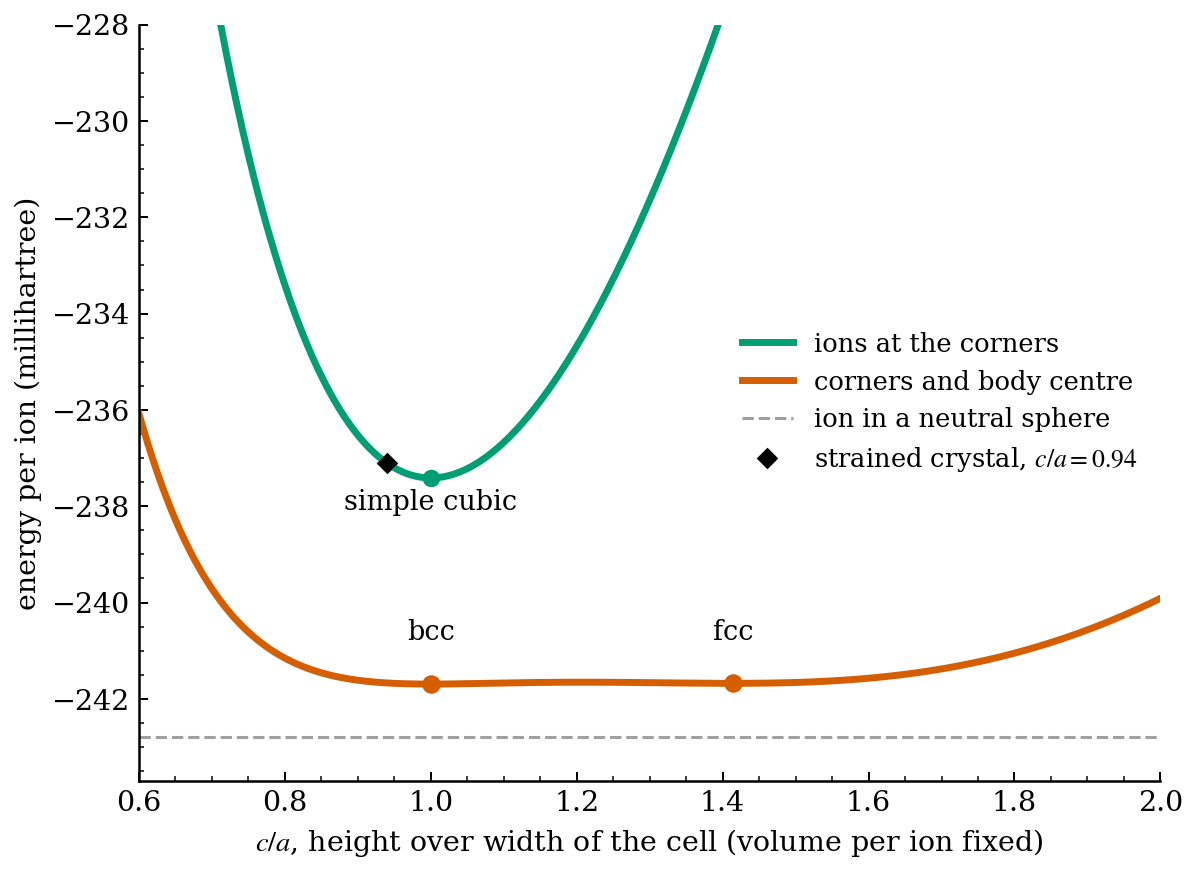

**1. An ion sits in the crystal marked by the black diamond. The strain is released at constant volume, with the cell kept tetragonal. What happens around the ion?**

The teal curve falls to the right of the diamond, so the cell grows taller until it is a cube. The ion's two axial neighbours recede from 5.734 to 5.976 bohr, while its four lateral neighbours close in from 6.100 to the same distance. The gain is about 0.3 millihartree per ion, or 8 meV. These are static lattice sums for unit point charges in a rigid, uniform neutralising background, a model rather than a particular metal.

**2. How much more energy could the ion shed if any rearrangement at this density were allowed?**

The dashed line sets the limit. It is the energy of an ion at the centre of its own neutral sphere, $-0.9/r_s$ hartree, with $r_s=3.707$ bohr the radius of a sphere holding the volume per ion. For point charges in a uniform background this is a rigorous lower bound, whatever the arrangement.

Compare the drop from the teal dot to the dashed line with the drop from the teal dot to the orange dots. Going to bcc or fcc already collects about four fifths of the permitted gain. What remains is the gap beneath the orange dots, some two minor divisions of the energy axis.

**3. Suppose the ion has reached bcc, and the cell is now stretched to fcc. Its neighbour shells are rebuilt. Where does that show in the energy?**

Follow its 14 closest neighbours:

| Neighbours | Distance in bcc (bohr) | Distance in fcc (bohr) |
|---|---:|---:|
| 8 | 6.520 | 6.707 |
| 4 | 7.529 | 6.707 |
| 2 | 7.529 | 9.485 |

Their share of the repulsion, $\tfrac12\sum 1/r$, falls from 1.012 to 1.000 hartree, a change of about $-12$ millihartree. A drop of that size would run far off the bottom of the figure. Yet the orange curve between its two dots is level to within the thickness of the line. The more distant ions and the background therefore return almost the whole 12 millihartree. Coordination number, which goes from 8 to 12, is no guide to the energy here.

**4. The step from simple cubic to bcc was skipped. The teal dot lies at the bottom of a steep valley; can the ion leave it without climbing a barrier?**

Yes, by a different shear, and the steepness of the valley itself reveals it.

Write the second-order cost of a small volume-conserving strain $\varepsilon$ as $K\,\mathrm{tr}\,\varepsilon^2$ per ion. A cubic crystal has two independent shears of the tetragonal kind, with stiffness $K_e$, and three trigonal ones, with stiffness $K_t$. For a $1/r$ interaction, averaging over all orientations of the strain ties their mean to the lattice energy $E_0$:

$$\frac{2K_e+3K_t}{5}=\frac{2}{15}|E_0|\approx 31.7\ \text{millihartree}.$$

The total stiffness is thus a fixed budget. If $K_e$ exceeds about 79 millihartree, $K_t$ must be negative.

The figure supplies $K_e$. Along the teal curve, $\mathrm{tr}\,\varepsilon^2=\tfrac23\ln^2(c/a)$, so at $c/a=1.2$ the critical stiffness would correspond to a rise of only 1.8 millihartree above the minimum. Read the actual rise there. It is clearly larger, and gives $K_e\approx120$ millihartree; the left flank at $c/a=0.8$ gives the same within reading accuracy. Hence

$$K_t\approx\frac{5(31.7)-2(120)}{3}\approx-27\ \text{millihartree}.$$

The simple cubic crystal is a saddle: a minimum along the drawn axis, a maximum along the trigonal shears. Compressing the cube along a body diagonal, with the volume held fixed, starts the ion downhill towards bcc; stretching it along that diagonal leads towards fcc. The valley is steep in the tetragonal direction at the expense of the trigonal one.

The run behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs.
